\section*{Freeze-in temperature and retained vacancy concentration on linear cooling}

\subsection*{Premises and conventions}

Let $c$ be the number of vacancies per lattice site, $T$ the absolute temperature, $t$ the time and $k_B$ the Boltzmann constant. The premises are as follows.

\begin{enumerate}
\item The vacancies are dilute and do not interact. One effective species is counted, with equilibrium concentration
\begin{equation}\label{ceq}
c_{\rm eq}(T)=c_0\,e^{-h_f/k_BT},\qquad c_0=e^{s_f/k_B},
\end{equation}
where the formation enthalpy $h_f>0$ and the formation entropy $s_f$ are constants, taken at fixed composition of the crystal.
\item Vacancies appear and vanish at sinks of constant strength $k_s^2$ (an inverse area), and the concentration is averaged over the space between the sinks. It relaxes linearly,
\begin{equation}\label{ode}
\frac{dc}{dt}=-\frac{c-c_{\rm eq}(T)}{\tau(T)},\qquad \frac1{\tau(T)}=k_s^2D_0\,e^{-h_m/k_BT},
\end{equation}
where $D_0e^{-h_m/k_BT}$ is the diffusion coefficient of the vacancy, with constant $D_0$ and constant migration enthalpy $h_m>0$.
\item The crystal starts in equilibrium at $T_0$ and cools at the constant rate $q=-dT/dt>0$. The retained concentration $c_{\rm ret}$ is the value of $c$ when this ramp is continued to $T=0$. The effect of ending the ramp at a finite temperature is bounded below.
\end{enumerate}

Three pure numbers are used throughout:
\begin{equation}\label{defs}
p=\frac{h_f}{h_m},\qquad x=\frac{h_m}{k_BT},\qquad A=\frac{k_s^2D_0\,h_m}{k_B\,q}.
\end{equation}
The values of $x$ at $T_0$ and at $T^*$ are written $x_0$ and $x_*$.

\subsection*{Statement of the result}

\textbf{Retained concentration as a weighted mean.} Define the relaxation that remains when the temperature is $T$,
\begin{equation}\label{udef}
u(T)=\int_t^{t_{\rm end}}\frac{dt'}{\tau}=\frac1q\int_0^T\frac{dT'}{\tau(T')},\qquad u_0=u(T_0).
\end{equation}
Then
\begin{equation}\label{mean}
c_{\rm ret}=c_{\rm eq}(T_0)\,e^{-u_0}+\int_0^{u_0}c_{\rm eq}\,e^{-u}\,du .
\end{equation}

\textbf{Freeze-in temperature.} The temperature $T^*$ is defined by
\begin{equation}\label{tstar}
q\,\tau(T^*)=\frac{k_BT^{*2}}{h_m}.
\end{equation}
It is unique and is given by the principal branch $W$ of the Lambert function:
\begin{equation}\label{lambert}
T^*=\frac{h_m}{k_Bx_*},\qquad x_*=2\,W\!\left(\tfrac12\sqrt A\right).
\end{equation}

\textbf{Slow-cooling law.} For $q\to0$ with all other parameters fixed, $x_*\to\infty$ and
\begin{equation}\label{main}
\frac{c_{\rm ret}}{c_{\rm eq}(T^*)}=\Gamma(1+p)\left[1+\frac{2p}{x_*}\bigl(1-\psi(1+p)\bigr)+o\!\left(\frac1{x_*}\right)\right],
\end{equation}
where $\Gamma$ is the gamma function and $\psi=\Gamma'/\Gamma$.

\textbf{Dependence on cooling rate.} The leading term of this law can be written
\begin{equation}\label{power}
c_{\rm ret}\simeq c_0\,\Gamma(1+p)\left(\frac{k_B\,q\,x_*^2}{k_s^2D_0\,h_m}\right)^{p},
\end{equation}
and its logarithmic slope is
\begin{equation}\label{slope}
\frac{d\ln c_{\rm ret}}{d\ln q}\simeq\frac{p\,x_*}{x_*+2}\;\longrightarrow\;p=\frac{h_f}{h_m}.
\end{equation}

\subsection*{Proof}

\textbf{Step 1: solution of the rate equation.} Since $dT/dt=-q$, equation (\ref{ode}) becomes
\begin{equation}
\frac{dc}{dT}=\frac{c-c_{\rm eq}}{q\tau}.
\end{equation}
By (\ref{udef}), $du/dT=1/(q\tau)>0$, so $u$ can replace $T$ as the variable:
\begin{equation}\label{odeu}
\frac{dc}{du}=c-c_{\rm eq},\qquad\text{hence}\qquad \frac{d}{du}\left(e^{-u}c\right)=-e^{-u}c_{\rm eq}.
\end{equation}
Integration from $u$ to $u_0$, with $c=c_{\rm eq}(T_0)$ at $u_0$, gives
\begin{equation}\label{sol}
c(u)=c_{\rm eq}(T_0)\,e^{u-u_0}+\int_u^{u_0}c_{\rm eq}(w)\,e^{u-w}\,dw ,
\end{equation}
where $c_{\rm eq}(w)$ denotes $c_{\rm eq}$ at the temperature at which the remaining relaxation equals $w$. At the end of the ramp $u=0$, and (\ref{sol}) becomes (\ref{mean}). The weights in (\ref{mean}) add up to $e^{-u_0}+(1-e^{-u_0})=1$, so $c_{\rm ret}$ is a mean of equilibrium concentrations. In terms of time the weight is $e^{-u}\,dt/\tau$: the factor $dt/\tau$ measures how strongly the crystal adjusts to $c_{\rm eq}$ during $dt$, and $e^{-u}$ measures how much of that adjustment survives.

\textbf{Step 2: removal of the initial term.} Integrate (\ref{sol}) by parts, using $e^{u-w}dw=-d(e^{u-w})$. The boundary term at $u_0$ is $-c_{\rm eq}(T_0)e^{u-u_0}$, which cancels the first term of (\ref{sol}), and the boundary term at $u$ is $c_{\rm eq}(u)$. Therefore
\begin{equation}\label{parts}
c(u)=c_{\rm eq}(u)+\int_u^{u_0}e^{u-w}\,\frac{dc_{\rm eq}}{dw}\,dw .
\end{equation}
Because $c_{\rm eq}$ rises with temperature and hence with $w$, the integral is not negative, and $c\ge c_{\rm eq}$ during the whole ramp. At $T=0$ both $u$ and $c_{\rm eq}$ vanish, which leaves
\begin{equation}\label{ret}
c_{\rm ret}=\int_0^{T_0}e^{-u(T)}\,\frac{dc_{\rm eq}}{dT}\,dT .
\end{equation}

\textbf{Step 3: the freeze-in temperature.} From (\ref{ode}),
\begin{equation}
\frac{d\ln\tau}{dT}=-\frac{h_m}{k_BT^2}.
\end{equation}
Thus $k_BT^2/h_m$ is the temperature interval belonging to unit change of $\ln\tau$ at the local slope, and (\ref{tstar}) says that the ramp crosses this interval in one relaxation time. Insert $\tau=e^x/(k_s^2D_0)$ and $T=h_m/(k_Bx)$ in (\ref{tstar}):
\begin{equation}\label{xs}
\frac{q\,e^{x_*}}{k_s^2D_0}=\frac{h_m}{k_Bx_*^2}\quad\Longrightarrow\quad x_*^2e^{x_*}=A .
\end{equation}
The left side of the last equation grows from zero without bound for $x_*>0$, so there is one positive root. Taking the square root and halving gives $(x_*/2)e^{x_*/2}=\sqrt A/2$, which is the defining equation of $W$ and proves (\ref{lambert}). As $q\to0$, $A\to\infty$ and therefore $x_*\to\infty$.

\textbf{Step 4: the remaining relaxation near $T^*$.} With $s=h_m/(k_BT')$ in (\ref{udef}), $dT'=-(h_m/k_B)\,ds/s^2$, and (\ref{xs}) gives
\begin{equation}
u=A\int_x^\infty\frac{e^{-s}}{s^2}\,ds=x_*^2e^{x_*}\int_x^\infty\frac{e^{-s}}{s^2}\,ds .
\end{equation}
Measure temperature by $y=x_*-x$, which is zero at $T^*$ and increases with $T$. Put $s=x_*-y+r$ with $r\ge0$. Then
\begin{equation}\label{ug}
u=e^y g(y),\qquad g(y)=\int_0^\infty\frac{e^{-r}\,dr}{\left(1+\frac{r-y}{x_*}\right)^2}.
\end{equation}
Since $h_f/k_BT=px$, the equilibrium concentration is $c_{\rm eq}=c_{\rm eq}(T^*)\,e^{py}$. Equation (\ref{ret}) turns into
\begin{equation}\label{ratio}
\frac{c_{\rm ret}}{c_{\rm eq}(T^*)}=p\int_{-\infty}^{x_*-x_0}e^{py}\,e^{-u(y)}\,dy .
\end{equation}

\textbf{Step 5: bounds.} Two bounds on $g$ are needed. First let $y\le x_*/2$ and $z=(r-y)/x_*$, so that $z\ge-\tfrac12$. From
\begin{equation}
\frac1{(1+z)^2}-1=-z\,\frac{2+z}{(1+z)^2}
\end{equation}
and the fact that the last fraction decreases with $z$ and equals 6 at $z=-\tfrac12$,
\begin{equation}\label{b1}
x_*\,|g(y)-1|\le6\int_0^\infty e^{-r}|r-y|\,dr\le6\,(1+|y|).
\end{equation}
Secondly let $0\le y\le x_*-x_0$ and $x_*\ge1$. Then $0<1+(r-y)/x_*\le1+r$, and
\begin{equation}\label{b2}
u(y)\ge a\,e^y,\qquad a=\int_0^\infty\frac{e^{-r}}{(1+r)^2}\,dr,\qquad 0<a<1 .
\end{equation}

\textbf{Step 6: the limit.} Compare $e^{-u}$ with $e^{-e^y}$. By the mean value theorem,
\begin{equation}\label{mvt}
\left|e^{-u}-e^{-e^y}\right|\le e^y\,|g(y)-1|\,e^{-\min(u,\,e^y)} .
\end{equation}
For $y\le x_*/2$ and $x_*\ge\max(1,2x_0)$, (\ref{b1}) and (\ref{b2}) bound $x_*e^{py}$ times the left side by $6(1+|y|)e^{(1+p)y}$ for $y<0$ and by the same function times $e^{-ae^y}$ for $y\ge0$. This bound is integrable and does not depend on $x_*$. For $y>x_*/2$ both exponentials are at most $e^{-ae^y}$ where they occur, so the part of the integrals beyond $x_*/2$ is at most a constant times
\begin{equation}
\int_{x_*/2}^\infty e^{py}e^{-ae^y}\,dy ,
\end{equation}
which tends to zero even after multiplication by $x_*$. This also covers the upper limit in (\ref{ratio}).

At fixed $y$, the bound used in (\ref{b1}) permits the limit under the integral over $r$:
\begin{equation}\label{glim}
x_*\,(g-1)\to-2\int_0^\infty e^{-r}(r-y)\,dr=2(y-1).
\end{equation}
Hence $x_*(e^{-u}-e^{-e^y})\to2(1-y)\,e^y e^{-e^y}$. The dominated convergence theorem now applies to (\ref{ratio}) and yields
\begin{equation}\label{two}
\frac{c_{\rm ret}}{c_{\rm eq}(T^*)}=p\int_{-\infty}^{\infty}e^{py-e^y}dy+\frac{2p}{x_*}\int_{-\infty}^{\infty}(1-y)\,e^{(1+p)y-e^y}dy+o\!\left(\frac1{x_*}\right).
\end{equation}
With $v=e^y$ the first term is
\begin{equation}
p\int_0^\infty v^{p-1}e^{-v}\,dv=p\,\Gamma(p)=\Gamma(1+p),
\end{equation}
and the second integral is
\begin{equation}
\int_0^\infty(1-\ln v)\,v^pe^{-v}\,dv=\Gamma(1+p)-\Gamma'(1+p)=\Gamma(1+p)\bigl[1-\psi(1+p)\bigr].
\end{equation}
This proves (\ref{main}).

\textbf{Step 7: the cooling-rate law.} From (\ref{xs}), $e^{-px_*}=(x_*^2/A)^p$. Since $c_{\rm eq}(T^*)=c_0e^{-px_*}$, the leading term of (\ref{main}) is (\ref{power}). The logarithm of (\ref{xs}) is $x_*+2\ln x_*=\ln A$, and $\ln A$ equals a constant minus $\ln q$. Differentiation gives
\begin{equation}
\left(1+\frac2{x_*}\right)\frac{dx_*}{d\ln q}=-1 .
\end{equation}
The leading term depends on $q$ through $-px_*$ in its logarithm, so its slope is $p/(1+2/x_*)$, which is (\ref{slope}). $\blacksquare$

\subsection*{Consequences}

\textbf{Power law with a slow factor.} For $x_*>1$, $x_*<\ln A$. The factor $x_*^{2p}$ in (\ref{power}) therefore grows no faster than a power of a logarithm as $q$ falls, and the main dependence is $q^{h_f/h_m}$. At finite $x_*$ the slope (\ref{slope}) lies below $h_f/h_m$.

\textbf{Sinks and cooling rate.} The parameters $q$, $k_s^2$ and $D_0$ enter $u$ through $A$ alone. Raising the sink strength and the cooling rate by the same factor leaves $c_{\rm ret}$ unchanged at given $T_0$.

\textbf{Apparent equilibrium temperature.} Let $T_{\rm a}$ be the temperature at which the retained concentration would be the equilibrium one, $c_{\rm eq}(T_{\rm a})=c_{\rm ret}$. Taking the logarithm of the leading term of (\ref{main}) gives
\begin{equation}\label{ta}
\frac1{T_{\rm a}}\simeq\frac1{T^*}-\frac{k_B}{h_f}\ln\Gamma(1+p).
\end{equation}

\textbf{Ramp ended at a finite temperature.} Let the ramp reach $T_f>0$ and put $u_f=u(T_f)$. Step 2 gives $c\ge c_{\rm eq}$, so by (\ref{odeu}) $c$ does not increase as $u$ falls from $u_f$ to 0. Integrating the second form of (\ref{odeu}) over the same range gives $c_{\rm ret}\ge e^{-u_f}c(T_f)$. Together,
\begin{equation}\label{endb}
c_{\rm ret}\le c(T_f)\le c_{\rm ret}\,e^{u_f}.
\end{equation}
This holds at the moment $T_f$ is reached. A later hold at $T_f$ adds further relaxation.

\subsection*{Numerical illustration: vacancies retained in a model FeAl wiring line}

Consider a model FeAl wiring line that obeys the premises above. Its assumed parameters are $h_f=$ 0.9 eV, $h_m=$ 1.5 eV, $c_0=$ 10, $D_0=$ 0.01 cm$^2$/s and $k_s^2=$ 10¹⁰ cm$^{-2}$. The line starts in equilibrium at 1200 K and cools at 10 K/s to 300 K. The results belong to this model.

\textbf{Freeze-in temperature.} Equation (\ref{defs}) gives $p=$ 0.600 and $A=$ 1.74 × 10¹¹. Equation (\ref{lambert}) then gives $x_*=$ 19.9 and $T^*=$ 874.7 K. The relaxation time there is $\tau(T^*)=$ 4.40 s, and the interval $k_BT^{*2}/h_m$ is 44.0 K.

\textbf{Retained concentration.} The equilibrium concentration at $T^*$ is 6.52 × 10⁻⁵, and $\Gamma(1+p)=$ 0.894. The leading law gives
\[
c_{\rm ret}\simeq c_{\rm eq}(T^*)\,\Gamma(1+p),
\]
that is, 5.83 × 10⁻⁵ vacancies per site. With the first correction in (\ref{main}) the value is 6.13 × 10⁻⁵. Numerical integration of (\ref{mean}) gives 6.09 × 10⁻⁵. The leading law is thus low by 4.3 per cent, and the correction reduces the size of the deviation to 0.75 per cent.

\textbf{End of the ramp.} At 300 K the remaining relaxation is $u_f=$ 3.2 × 10⁻¹⁸, so by (\ref{endb}) the concentration on reaching this temperature agrees with $c_{\rm ret}$ to all digits printed. The apparent equilibrium temperature of the integrated value is $T_{\rm a}=$ 869.7 K, below $T^*$.

\textbf{Faster cooling.} At 100 K/s the same integration gives $c_{\rm ret}=$ 2.13 × 10⁻⁴. The mean logarithmic slope between the two rates is 0.544. Equation (\ref{slope}) gives 0.545 at the slower rate, and its slow-cooling limit is $h_f/h_m=$ 0.600.

The plot below shows the vacancy concentration $c$ during ramps from 1200 K at 10 K/s and 100 K/s, together with $c_{\rm eq}(T)$, all other parameters being those of the model line. Each concentration follows the equilibrium curve at high temperature, departs from it around its own $T^*$ and levels off below. The faster ramp freezes in at a higher temperature and retains more vacancies.

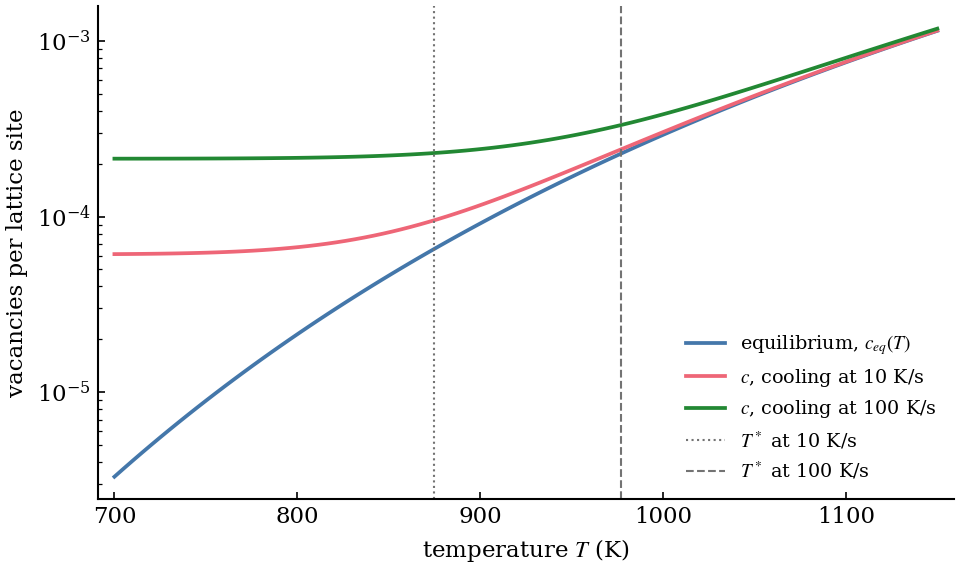

